\section*{Question: absorption coefficient from two stacked junctions with the lamp on?}

A thick silicon stack has an upper and a lower junction. Every carrier generated above the depth $d=5\,\mathrm{\mu m}$ is collected by the upper junction, and every deeper carrier by the lower one. A diode laser with vacuum wavelength $780\,\mathrm{nm}$ shines on the front, and a steady broadband lamp shines on it too. I want the absorption coefficient $\alpha_s$ at the laser wavelength from the two photocurrents.

The stack is a model, and the currents are chosen data. Dark current has already been subtracted.

\begin{tabular}{lcc}
Light & upper current $I_u$ (nA) & lower current $I_l$ (nA) \\
\hline
lamp alone & 50.5 & 9.5 \\
lamp and laser, level 1 & 92.8 & 67.2 \\
lamp and laser, level 2 & 135.1 & 124.9
\end{tabular}

Which currents belong in the ratio $I_u/I_l$? And can the ratio also tell me the wavelength of the light?

\section*{Answer}

Use the currents that the laser adds, not the total currents. Their ratio gives $\alpha_s=0.110\,\mathrm{\mu m^{-1}}$ for your model stack. That coefficient can be turned into a wavelength, given a law for $\alpha$ against photon energy. The ratio of the total currents gives neither quantity. To show why, I start with the calculation that uses the totals.

\subsection*{Premises and conventions}

Depth $z$ is measured from the front surface into the silicon. Light travels along $z$, and reflection at the back is absent. ``Thick'' means the limit of infinite thickness, so all light that enters is absorbed. Each absorbed photon yields one electron--hole pair, which is collected as you describe. The currents are positive magnitudes, $q$ is the elementary charge, and photon rates are counted just inside the front surface. The laser line is narrow enough to be given one coefficient, $\alpha_s$. The photocurrents of laser and lamp add.

To connect a coefficient with a wavelength I assume this law for the model:
\begin{equation}
\alpha(E)=\kappa\left(\frac{E-E_g}{E_1}\right)^2,\qquad E>E_g .
\tag{1}
\end{equation}
Here $E$ is the photon energy, $E_g=1.12\,\mathrm{eV}$ is the fundamental gap of silicon at 300 K (compiled value, Wing 2021), and $\kappa=0.5\,\mathrm{\mu m^{-1}}$ and $E_1=1\,\mathrm{eV}$ are assumed. With $E=hc/\lambda$, the law inverts to
\begin{equation}
\lambda=\frac{hc}{E_g+E_1\sqrt{\alpha/\kappa}} .
\tag{2}
\end{equation}
Wavelengths obtained from (2) are therefore results of the model.

\subsection*{Wrong attempt: contains an error, do not use its results}

\emph{Equations marked W belong to this attempt.}

Take laser and lamp together as one beam with photon rate $N$ at the front. Let it decay with one coefficient $\alpha$:
\begin{equation}
N(z)=N e^{-\alpha z}.
\tag{W1}
\end{equation}
The upper junction collects what is lost before $d$, and the lower junction collects the rest:
\begin{equation}
I_u=qN\left(1-e^{-\alpha d}\right),\qquad
I_l=qN e^{-\alpha d}.
\tag{W2}
\end{equation}
Division removes $N$, and solving for $\alpha$ gives
\begin{equation}
\frac{I_u}{I_l}=e^{\alpha d}-1,
\qquad
\alpha=\frac{1}{d}\ln\left(1+\frac{I_u}{I_l}\right).
\tag{W3}
\end{equation}
The total currents at level 1 have the ratio $1.38$. Hence
\begin{equation}
\alpha=0.174\,\mathrm{\mu m^{-1}}
\qquad\text{(wrong answer)},
\tag{W4}
\end{equation}
and (2) turns this into a wavelength of $725\,\mathrm{nm}$, which is wrong as well.

\subsection*{The symptom}

Repeat the same calculation with the total currents at level 2. The ratio is now $1.08$, and (W3) returns $0.147\,\mathrm{\mu m^{-1}}$. The corresponding wavelength is $746\,\mathrm{nm}$.

Between the two rows, the laser level is what changed. Subtracting the lamp row shows that the laser's contribution doubled in both junctions. But the photon rate $N$ cancels in (W3), so a change of laser level should leave the coefficient as it was. The result contradicts the derivation that produced it.

The wavelength gives a second warning. Both inferred values lie below the $780\,\mathrm{nm}$ of the laser, and the value moves towards the laser wavelength when the laser is turned up. A change of level that leaves the laser wavelength fixed cannot do that if the number describes the laser alone.

The sign of the result gives no warning. For any positive $I_u/I_l$, the logarithm in (W3) is positive, so the formula returns a positive coefficient whether the light has one wavelength or many.

\subsection*{The faulty line}

The fault is (W1). The steps after it follow from it correctly, but its premise fails: the lamp contains many photon energies, and each has its own $\alpha(E)$.

Let $w(E)$ be the fraction of the lamp's photon rate per unit photon energy, normalised to $\int w\,dE=1$. The fraction of lamp photons that survives to depth $z$ is
\begin{equation}
M(z)=\int w(E)\,e^{-\alpha(E)z}\,dE .
\tag{3}
\end{equation}
This is an average of exponentials. To test whether it can be a single exponential, compare the depths $d$ and $2d$. Write $y(E)=e^{-\alpha(E)d}$, so that $M(d)$ is the average of $y$ and $M(2d)$ is the average of $y^2$. Their difference is a variance:
\begin{equation}
M(2d)-M(d)^2=\int w(E)\left[y(E)-M(d)\right]^2 dE\ \ge 0 .
\tag{4}
\end{equation}
A single exponential would give $M(2d)=M(d)^2$. Equality in (4) requires $y$, and therefore $\alpha$, to have the same value throughout the spectrum. For a lamp whose spectrum spans different values of $\alpha$, the inequality is strict. Taking logarithms then gives
\begin{equation}
-\frac{\ln M(2d)}{2d}<-\frac{\ln M(d)}{d}.
\tag{5}
\end{equation}
So the ``coefficient'' inferred from a division at $2d$ is smaller than the one inferred from a division at $d$. It depends on the detector's geometry as well as on the light and the silicon.

For a concrete case, assume that the lamp's photon rate inside the silicon is uniform in photon energy from $1.6\,\mathrm{eV}$ to $2.6\,\mathrm{eV}$ and zero elsewhere. With $x=(E-E_g)/E_1$ and band edges $x_1$ and $x_2$, the law (1) gives
\begin{equation}
\begin{split}
M(z)&=\frac{1}{x_2-x_1}\int_{x_1}^{x_2}e^{-\kappa z x^2}\,dx\\
&=\frac{1}{2(x_2-x_1)}\sqrt{\frac{\pi}{\kappa z}}
\left[\operatorname{erf}\!\left(x_2\sqrt{\kappa z}\right)
-\operatorname{erf}\!\left(x_1\sqrt{\kappa z}\right)\right].
\end{split}
\tag{6}
\end{equation}
At your division depth this is $M(d)=0.158$. Your lamp row has the lower fraction $0.158$, which agrees with the assumed band to within half a percent.

For this band, the apparent coefficient is $0.369\,\mathrm{\mu m^{-1}}$ for a division at $d$ and $0.297\,\mathrm{\mu m^{-1}}$ for a division at $2d$. The same light and the same material give two values. Neither value is ``the absorption coefficient of the lamp'', and a wavelength calculated from either one is not ``the wavelength of the lamp''.

The claim that front reflection cancels needs the same care. If the reflectance depends on photon energy, it reshapes $w(E)$ and can change the lamp's current ratio. A reflectance that is the same at all photon energies in the band leaves $w(E)$ unchanged and does cancel for the lamp alone.

\subsection*{The mended derivation}

Keep the two light sources apart. Let $N_s$ be the laser's photon rate just inside the silicon. Its generation rate per unit depth is $\alpha_sN_se^{-\alpha_sz}$. The laser's contributions to the two currents are
\begin{equation}
S_u=q\int_0^d \alpha_sN_se^{-\alpha_sz}\,dz
=qN_s\left(1-e^{-\alpha_sd}\right),
\tag{7}
\end{equation}
\begin{equation}
S_l=q\int_d^\infty \alpha_sN_se^{-\alpha_sz}\,dz
=qN_se^{-\alpha_sd}.
\tag{8}
\end{equation}
Let $B_u$ and $B_l$ be the lamp's contributions, as measured with the laser off. The total currents with both sources on are
\begin{equation}
I_u=S_u+B_u,\qquad I_l=S_l+B_l .
\tag{9}
\end{equation}
The lamp is steady, so subtraction isolates the laser:
\begin{equation}
S_u=I_u-B_u,\qquad S_l=I_l-B_l .
\tag{10}
\end{equation}
This step needs no knowledge of the lamp's spectrum. It needs the same lamp contribution in both readings, and currents that add.

Now the division is justified, because (7) and (8) contain a single coefficient:
\begin{equation}
R_s=\frac{S_u}{S_l}
=\frac{1-e^{-\alpha_sd}}{e^{-\alpha_sd}}
=e^{\alpha_sd}-1 .
\tag{11}
\end{equation}
Adding 1 and taking the logarithm gives the result:
\begin{equation}
\boxed{\;
\alpha_s=\frac{1}{d}\ln(1+R_s)
=\frac{1}{d}\ln\left(1+\frac{I_u-B_u}{I_l-B_l}\right)
\;}
\tag{12}
\end{equation}

If the front reflects a fraction $\rho_s$ of the laser light and the incident photon rate is $N_0$, then $N_s=(1-\rho_s)N_0$. Both factors cancel in (11). This is the sense in which $R_s$ is independent of intensity and front reflection.

For level 1, the subtraction leaves $S_u=42.3\,\mathrm{nA}$ and $S_l=57.7\,\mathrm{nA}$. Therefore
\begin{equation}
R_s=0.733,\qquad
\alpha_s=0.110\,\mathrm{\mu m^{-1}} .
\tag{13}
\end{equation}
Level 2 gives the same coefficient, since its two laser contributions are both twice as large. The symptom has gone.

With (2), the coefficient in (13) corresponds to $780.3\,\mathrm{nm}$. This agrees with the stated laser wavelength to within one part in a thousand. Because $\kappa$ and the law (1) are assumed, the agreement shows that the model and its data are consistent; it does not establish the absorption coefficient of real silicon.

You can also do without the lamp row. Subtract the level 1 currents from the level 2 currents. The steady lamp cancels again, and each difference is proportional to the change in $N_s$:
\begin{equation}
\frac{I_u^{(2)}-I_u^{(1)}}{I_l^{(2)}-I_l^{(1)}}
=e^{\alpha_sd}-1 .
\tag{14}
\end{equation}
Your data give $0.733$ for this ratio, the same as $R_s$.

\subsection*{How large is the error?}

Define the lower fractions of the two sources and their relative strength:
\begin{equation}
f=\frac{S_l}{S_u+S_l}=e^{-\alpha_sd},\qquad
g=\frac{B_l}{B_u+B_l},\qquad
\beta=\frac{B_u+B_l}{S_u+S_l}.
\tag{15}
\end{equation}
Let $\alpha_{\mathrm{mix}}$ be the value that (W3) assigns to the total currents. Since $1+I_u/I_l$ is the total current divided by the lower current,
\begin{equation}
\alpha_{\mathrm{mix}}
=\frac{1}{d}\ln\left(\frac{1+\beta}{f+\beta g}\right).
\tag{16}
\end{equation}
The correct coefficient is $\alpha_s=-(\ln f)/d$. Subtracting it gives
\begin{equation}
\alpha_{\mathrm{mix}}-\alpha_s
=\frac{1}{d}\ln\left(\frac{1+\beta}{1+\beta g/f}\right).
\tag{17}
\end{equation}

The sign follows from the two lower fractions. If $g<f$, a larger share of the lamp's light than of the laser's is absorbed above $d$, and the inferred coefficient is too large. If $g>f$, it is too small. If $g=f$, the error vanishes at this division depth even though the light is still a mixture.

At level 1 your data give $f=0.577$, $g=0.158$ and $\beta=0.600$. Equation (17) yields
\begin{equation}
\alpha_{\mathrm{mix}}-\alpha_s
=0.0635\,\mathrm{\mu m^{-1}},
\qquad
\frac{\alpha_{\mathrm{mix}}-\alpha_s}{\alpha_s}
=57.8\,\% .
\tag{18}
\end{equation}
Through the assumed law, the inferred wavelength is too short by $54.8\,\mathrm{nm}$. At level 2, $\beta$ is halved and the relative error of the coefficient falls to $33.3\,\%$. In the limit $\beta\to0$, (17) tends to zero. That explains why the wrong value moved towards the laser's coefficient as the laser was turned up.

The relative lamp strength $\beta$ is varied in the plot of $\alpha_{\mathrm{mix}}$ from (16), with $f=0.577$, $g=0.158$ and $d=5\,\mathrm{\mu m}$ held fixed. The curve starts at $\alpha_s$ for $\beta=0$ and rises as the lamp gets stronger relative to the laser. The values inferred from your total currents at both levels lie on it, with level 2 closer to $\alpha_s$.

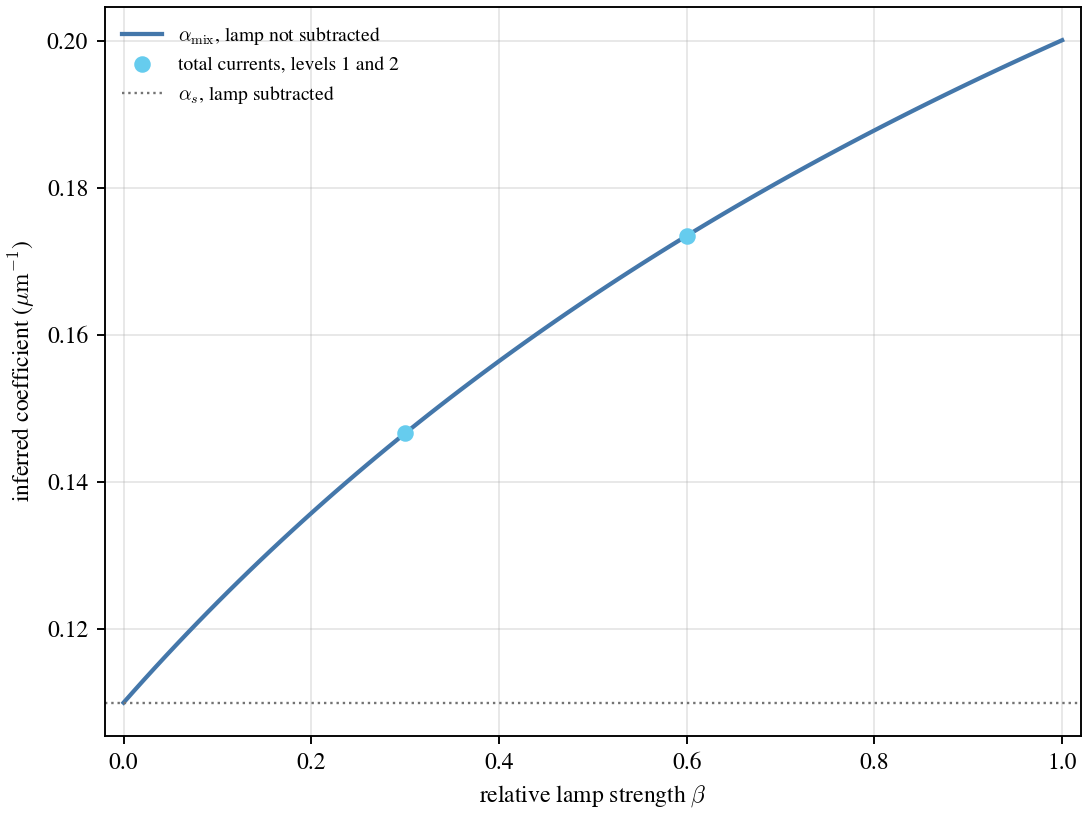

You can also ask how weak the lamp must be if you leave it unsubtracted. Let the allowed relative error be $\varepsilon$. For $g<f$, the error (17) grows with $\beta$, because
\begin{equation}
\frac{d}{d\beta}\left(\frac{1+\beta}{1+\beta g/f}\right)
=\frac{1-g/f}{(1+\beta g/f)^2}>0 .
\tag{19}
\end{equation}
Setting the error equal to $\varepsilon\alpha_s$ gives the largest permitted value,
\begin{equation}
\beta_{\max}
=\frac{e^{\varepsilon\alpha_sd}-1}
{1-(g/f)e^{\varepsilon\alpha_sd}},
\qquad
\frac{g}{f}e^{\varepsilon\alpha_sd}<1 .
\tag{20}
\end{equation}
For $\varepsilon=1\,\%$ and your values of $f$ and $g$, the lamp's total photocurrent may be at most $0.762\,\%$ of the laser's. In your level 1 reading it is $60\,\%$, so the total currents of that reading do not give that accuracy.